**Beside the Dirac equation: the premises.** One electron of mass $m$ moves in the field of a fixed point charge $Ze$, with no radiation field. Units have $\hbar=c=1$, the energy $E$ includes the rest energy, and $V=-a/r$ with $a=Z\alpha$, where $\alpha$ is the fine-structure constant. The matrices $\boldsymbol\alpha$, $\beta$, $\boldsymbol\Sigma$ are those of the standard representation, with $\beta$ diagonal. Define

$$D=E-V-\boldsymbol\alpha\cdot\mathbf p-\beta m,\qquad \bar D=E-V+\boldsymbol\alpha\cdot\mathbf p+\beta m .$$

The Dirac equation is $D\psi=0$, and a bound state is a square-integrable solution with $|E|<m$. All numbers below belong to this model for the $j=3/2$ states of Ba$^{55+}$, with $Z$ = 56 and $a$ = 0.40865.

**Beside "write $\psi=\bar D\Phi$": the term that survives.** The equation for $\Phi$ is $D\bar D\Phi=0$. Since $(\boldsymbol\alpha\cdot\mathbf p+\beta m)^2=p^2+m^2$, the product is a difference of squares plus one commutator,

$$D\bar D=(E-V)^2-p^2-m^2+[\boldsymbol\alpha\cdot\mathbf p,V],\qquad [\boldsymbol\alpha\cdot\mathbf p,V]=-\frac{ia\,\alpha_r}{r^2},$$

where $\alpha_r=\boldsymbol\alpha\cdot\hat{\mathbf r}$. Insert $p^2=p_r^2+L^2/r^2$ with $p_r=-i(\partial_r+1/r)$, and change the overall sign:

$$\left[p_r^2+\frac{L^2-a^2+ia\,\alpha_r}{r^2}-\frac{2Ea}{r}+m^2-E^2\right]\Phi=0 .$$

The centrifugal term, the square of the potential and the gradient of the potential each fall as $1/r^2$. They therefore combine into one numerator, which acts on angles and spin and commutes with $r$ and $p_r$.

**Beside the definition of $\Gamma$: why the numerator factorises.** Put $\Lambda=\boldsymbol\Sigma\cdot\mathbf L+1$. The identity $(\boldsymbol\sigma\cdot\mathbf L)^2=L^2-\boldsymbol\sigma\cdot\mathbf L$ gives $L^2=\Lambda^2-\Lambda$. The spinor harmonics $\Omega_\kappa$, with $j=|\kappa|-1/2$ and $m_j$ suppressed, are labelled and phased so that

$$(\boldsymbol\sigma\cdot\mathbf L+1)\,\Omega_\kappa=-\kappa\,\Omega_\kappa,\qquad \boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}.$$

Thus $\alpha_r$ reverses the eigenvalue of $\Lambda$, and the two anticommute. Also $\alpha_r^2=1$. The cross terms then cancel in the square of the Biedenharn–Temple operator:

$$\Gamma=-\Lambda+ia\,\alpha_r,\qquad \Gamma^2=\Lambda^2-a^2=K^2-a^2 .$$

Here $K=-\beta\Lambda$ is the conserved operator with eigenvalue $\kappa$. Adding $\Gamma$ to $\Gamma^2$ reproduces the numerator, so

$$\left[p_r^2+\frac{\Gamma(\Gamma+1)}{r^2}-\frac{2Ea}{r}+m^2-E^2\right]\Phi=0. \tag{1}$$

**Beside "diagonalise $\Gamma$": two basis spinors suffice.** Fix $\kappa$ and $m_j$, and take

$$e_1=\begin{pmatrix}\Omega_\kappa\\0\end{pmatrix},\qquad e_2=\begin{pmatrix}0\\i\Omega_{-\kappa}\end{pmatrix}.$$

Then $\alpha_re_1=ie_2$ and $\alpha_re_2=-ie_1$, while $\beta$ and $\Lambda$ are diagonal. Because $\boldsymbol\alpha\cdot\mathbf p=\alpha_r(p_r+i\Lambda/r)$, the span of this pair is closed under $D$ and $\bar D$, so restricting to it drops no term. Neither spinor is closed under $\alpha_r$ by itself.

From here on a spinor $(Pe_1+Qe_2)/r$ is written as the column $(P,Q)$, with squared norm $\int(|P|^2+|Q|^2)\,dr$. On such columns $p_r^2=-d^2/dr^2$, and

$$\Gamma=\begin{pmatrix}\kappa&a\\-a&-\kappa\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad J\equiv-i\alpha_r=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

The kinetic term is $J(d/dr+\kappa\beta/r)$. Since $\Gamma=\kappa\beta-aJ$ and $J^2=-1$, the potential is absorbed by $\Gamma$ already at first order:

$$\bar D=E+m\beta+J\left(\frac{d}{dr}+\frac{\Gamma}{r}\right). \tag{2}$$

The model consists of this block for $\kappa=-2$, the $p_{3/2}$ states, and for $\kappa=+2$, the $d_{3/2}$ states. Write $k=|\kappa|=2$ and $\eta=\kappa/k$.

**Beside the eigenvalues: real, although $\Gamma$ is not Hermitian.** The matrix has trace zero and determinant $a^2-k^2$. For $a<k$ its eigenvalues are

$$s=\pm\gamma,\qquad \gamma=\sqrt{k^2-a^2},$$

and here $\gamma$ = 1.9578. A subscript $\pm$ will denote the sign of $s$. The unit eigenvectors are $v_s=(a,\;s-\kappa)/\sqrt{2\kappa(\kappa-s)}$. In terms of $t=a/(k+\gamma)$ = 0.1033 they read:

| Block | $\sqrt{1+t^2}\,v_+$ | $\sqrt{1+t^2}\,v_-$ |
|---|---|---|
| $\kappa=-2$ | $(t,\,1)$ | $(1,\,t)$ |
| $\kappa=+2$ | $(1,\,-t)$ | $(t,\,-1)$ |

They are not orthogonal: $v_+^\dagger v_-=2t/(1+t^2)=a/k$, which is 0.204. In place of Hermiticity there is the relation $\Gamma^\dagger=\beta\Gamma\beta$, and the eigenvectors are orthogonal with $\beta$ as weight:

$$v_s^\dagger\beta\,v_{s'}=\frac{s}{\kappa}\,\delta_{ss'}. \tag{3}$$

**Beside "$l=\gamma$ or $\gamma-1$": which root is meant.** With $\Phi_s=v_su_s(r)$, equation (1) becomes the scalar equation

$$-u_s''+\frac{s(s+1)}{r^2}u_s-\frac{2Ea}{r}u_s=-\lambda^2u_s,\qquad \lambda=\sqrt{m^2-E^2}. \tag{4}$$

This is the radial Schrödinger–Coulomb equation with $ma$ replaced by $Ea$ and with $l(l+1)=s(s+1)$. That condition has the two roots $l=s$ and $l=-s-1$. Choose the larger, so that the regular solution starts as $r^{l+1}$:

- For $s=+\gamma$, $l=\gamma$, and $l(l+1)$ = 5.791 replaces the $d$-wave value 6.
- For $s=-\gamma$, $l=\gamma-1$ = 0.9578, and $l(l+1)$ = 1.875 replaces the $p$-wave value 2.

The other solutions start as $r^{-l}$, that is, as $r^{-\gamma}$ and $r^{1-\gamma}$. For $\gamma>3/2$, which holds here, neither is square integrable at the origin. Both values of $l$ occur in each block, whichever sign $\kappa$ has.

**Beside the spectrum: $l$ need not be an integer.** For $-m<E\le0$ the operator on the left of (4) is non-negative while $-\lambda^2$ is negative, so bound states have $E>0$. Factoring $r^{l+1}e^{-\lambda r}$ out of $u_s$ leaves Kummer's equation in $2\lambda r$, with parameters $l+1-Ea/\lambda$ and $2l+2$. The solution decays when the first parameter is $-\nu$, with $\nu=0,1,2,\dots$, and then

$$u_s\propto r^{l+1}e^{-\lambda r}L_\nu^{2l+1}(2\lambda r),\qquad \frac{Ea}{\lambda}=\nu+l+1 ,$$

where $L_\nu^{2l+1}$ is a generalised Laguerre polynomial. Take each $u_s$ normalised to one and positive near the origin. Set $n_r=\nu$ for $s=-\gamma$ and $n_r=\nu+1$ for $s=+\gamma$. Both series then obey $Ea/\lambda=n_r+\gamma$, which solves to

$$E=\frac{m\,(n_r+\gamma)}{\sqrt{(n_r+\gamma)^2+a^2}},\qquad \lambda=\frac{ma}{\sqrt{(n_r+\gamma)^2+a^2}}. \tag{5}$$

The principal quantum number is $n=n_r+k$. As $a\to0$, the leading term of $m-E$ is $ma^2/(2n^2)$.

The two series coincide because their values of $l$ differ by one, and the spin term $ia\,\alpha_r$ is responsible for this. Without it the numerator would be diagonal, with entries $2-a^2$ and $6-a^2$. The corresponding values of $l$ would be 0.9433 and 1.966, whose difference is not an integer.

**Beside "the solutions of (1) give the Dirac states": there are too many.** In each block, (1) has two bound solutions for every $n_r\ge1$ and one for $n_r=0$. To see which are needed, put $B=\beta\bar D$. The anticommutation of $\beta$ with $\boldsymbol\alpha$ gives $D\beta=B-2m$, and hence

$$D\bar D=(B-2m)\,B .$$

On the solutions of (1), therefore, $B^2=2mB$, and

$$\Pi=\frac{\beta\bar D}{2m}$$

is a projector. The Dirac equation $D\psi=0$ is equivalent to $\Pi\,\beta\psi=\beta\psi$. Any spinor with this property also makes $\beta\psi$ a solution of (1), so no Dirac state is missed: it is reached from $\Phi=\beta\psi/(2m)$. The Dirac states are $\beta$ times the range of $\Pi$, and their number in a block at a given energy is the trace of $\Pi$.

**Beside "apply $\bar D$": a second two-by-two matrix does it.** Introduce

$$A_s=\frac{d}{dr}+\frac sr-\frac{Ea}{s},\qquad A_s^\dagger=-A_{-s}.$$

Equation (4) is then $A_s^\dagger A_su_s=\mu^2u_s$, with

$$\mu^2=\frac{E^2a^2}{\gamma^2}-\lambda^2=m^2(W^2-1),\qquad W=\frac{kE}{\gamma m}.$$

By (5), $W=1$ for $n_r=0$ and $W>1$ for $n_r\ge1$. Applying $A_s$ once more shows that $A_su_s$ solves (4) with $s$ reversed, and its norm is $\mu\ge0$. The behaviour at the origin fixes the sign:

$$A_\gamma u_+=\mu\,u_-,\qquad A_{-\gamma}u_-=-\mu\,u_+ .$$

Equation (2) gives $\bar D\Phi_s=(E+m\beta+EaJ/s)\,v_su_s+Jv_s\,A_su_s$. Multiplying out, with $a^2=(\kappa-s)(\kappa+s)$, one finds

$$\left(E+m\beta+\frac{Ea}{s}J\right)v_s=\left(m+\frac{E\kappa}{s}\right)\beta v_s,\qquad Jv_s=\eta\,\beta v_{-s}.$$

For $n_r\ge1$, in the basis $(\Phi_+,\Phi_-)$ and with the images as columns,

$$\Pi=\frac12\begin{pmatrix}1+\eta W&-\eta\sqrt{W^2-1}\\ \eta\sqrt{W^2-1}&1-\eta W\end{pmatrix}. \tag{6}$$

The trace is one and the determinant is zero. The solutions with $l=\gamma$ and $l=\gamma-1$ thus lead to the same Dirac state, up to a factor. There is one such state for each sign of $\kappa$, and (5) does not contain that sign, so $np_{3/2}$ and $nd_{3/2}$ are degenerate for $n\ge3$.

**Beside $n_r=0$: why there is no $2d_{3/2}$.** At this energy, $E=m\gamma/k$, the solution space of a block is spanned by $\Phi_-$, with $u_-\propto r^\gamma e^{-\lambda r}$ and $A_{-\gamma}u_-=0$. The projector reduces to the number $(1-\eta)/2$. For $\kappa=+2$ it vanishes: $\Phi_-$ is a normalisable solution of (1), but $\bar D\Phi_-=0$. For $\kappa=-2$ it equals one, and the $2p_{3/2}$ state is

$$\psi=\beta\Phi_-=\frac{(1,\,-t)}{\sqrt{1+t^2}}\;u_- .$$

Its lower component carries the probability $t^2/(1+t^2)$ = 0.0105.

**Beside the normalisation: no radial integral is needed.** By (6), the range of $\Pi$ is spanned by

$$\chi=\sqrt{W+1}\,\Phi_\eta+\sqrt{W-1}\,\Phi_{-\eta}.$$

Equation (3) gives $\langle\chi|\beta|\chi\rangle=2\gamma/k$. For a normalised bound state the Hellmann–Feynman theorem gives $\langle\beta\rangle=\partial E/\partial m$, which is $E/m$ by (5). Hence $\langle\chi|\chi\rangle=2/W$, and the normalised Dirac state is

$$\psi=\beta\,(c_1\Phi_\eta+c_2\Phi_{-\eta}),\qquad c_{1}=\sqrt{\frac{W(W+1)}2},\quad c_{2}=\sqrt{\frac{W(W-1)}2}. \tag{7}$$

For $n_r\ge1$ both coefficients are nonzero, so $\beta\psi$ is not an eigenvector of $\Gamma$. The label $l$ belongs to the solutions of (1), and the Dirac state contains both of its values.

**Beside the numbers for Ba$^{55+}$.** Equations (5) and (7), with $\hbar$ and $c$ restored, give:

| States | $n_r$ | $m-E$ (keV) | $ma^2/2n^2$ (keV) | $1/\lambda$ (pm) | $W$ | $c_2/c_1$ |
|---|---|---|---|---|---|---|
| $2p_{3/2}$ | 0 | 10.781 | 10.667 | 1.89 | 1 | 0 |
| $3p_{3/2}$, $3d_{3/2}$ | 1 | 4.8083 | 4.7408 | 2.82 | 1.0119 | 0.0770 |
| $4p_{3/2}$, $4d_{3/2}$ | 2 | 2.7023 | 2.6667 | 3.76 | 1.0161 | 0.0895 |

The level $n=3$ is the lowest at which the whole matrix (6) appears. Its two radial functions are

$$u_+\propto r^{\gamma+1}e^{-\lambda r},\qquad u_-\propto r^\gamma\left(1-\frac{\lambda r}{\gamma}\right)e^{-\lambda r},$$

and its coefficients are $c_1$ = 1.0090 and $c_2$ = 0.07772. The same two functions build both states:

$$3p_{3/2}:\quad (P,Q)=\frac{(c_1u_-+tc_2u_+,\;-tc_1u_--c_2u_+)}{\sqrt{1+t^2}},$$

$$3d_{3/2}:\quad (P,Q)=\frac{(c_1u_++tc_2u_-,\;tc_1u_++c_2u_-)}{\sqrt{1+t^2}}.$$

The squares of the coefficients are not probabilities, since $c_1^2+c_2^2=W^2$ = 1.0240. The radial overlap $\int u_+u_-\,dr$ is −0.7496, and the cross term $2c_1c_2(a/k)\int u_+u_-\,dr$ = −0.0240 brings the norm back to one.

The scaled radius $\lambda r$ is the abscissa in the plot of $P$ and $Q$ for the two normalised $n=3$ states at $Z$ = 56. Each upper component is nearly a single radial function, $u_-$ with its node at $\lambda r=\gamma$ for $3p_{3/2}$ and the nodeless $u_+$ for $3d_{3/2}$, because the other enters with the relative coefficient $tc_2/c_1$ = 0.0080. The small lower components mix the two functions with the comparable coefficients $tc_1$ = 0.104 and $c_2$ = 0.0777, and each changes sign once.

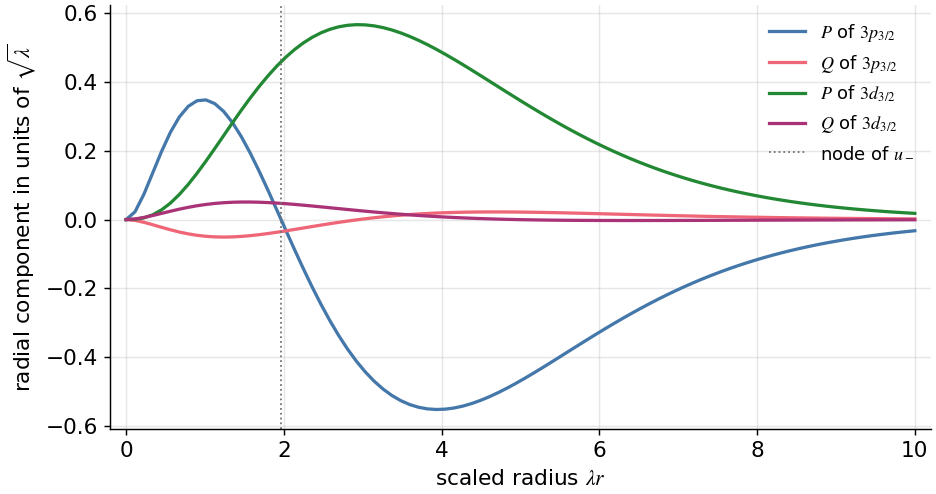

In $3d_{3/2}$ the function $u_-$ has the smaller coefficient, yet it governs the origin because it starts with the lower power. Both components of that state therefore start as $r^\gamma$, and their ratio $Q/P$ tends to $1/t$ = 9.69.

**Beside the general statement: what depended on $k=2$.** Equation (1), the identity $\Gamma^2=K^2-a^2$ and the projector property of $\Pi$ were derived without choosing $\kappa$. Every pair $(\kappa,m_j)$ gives a block of the same form, with $l=\gamma$ or $\gamma-1$ and $\gamma=\sqrt{\kappa^2-a^2}$. The value of $k$ entered the solution through the premise $\gamma>3/2$, under which square integrability selects the regular solutions. At this $Z$ the premise holds for every $k\ge2$, so (5), (6) and (7) carry over to all those blocks. For $k=1$ one has $\gamma$ = 0.9127; the solution starting as $r^{1-\gamma}$ is then square integrable too, and the behaviour $r^{l+1}$ has to be imposed on (4) as a boundary condition.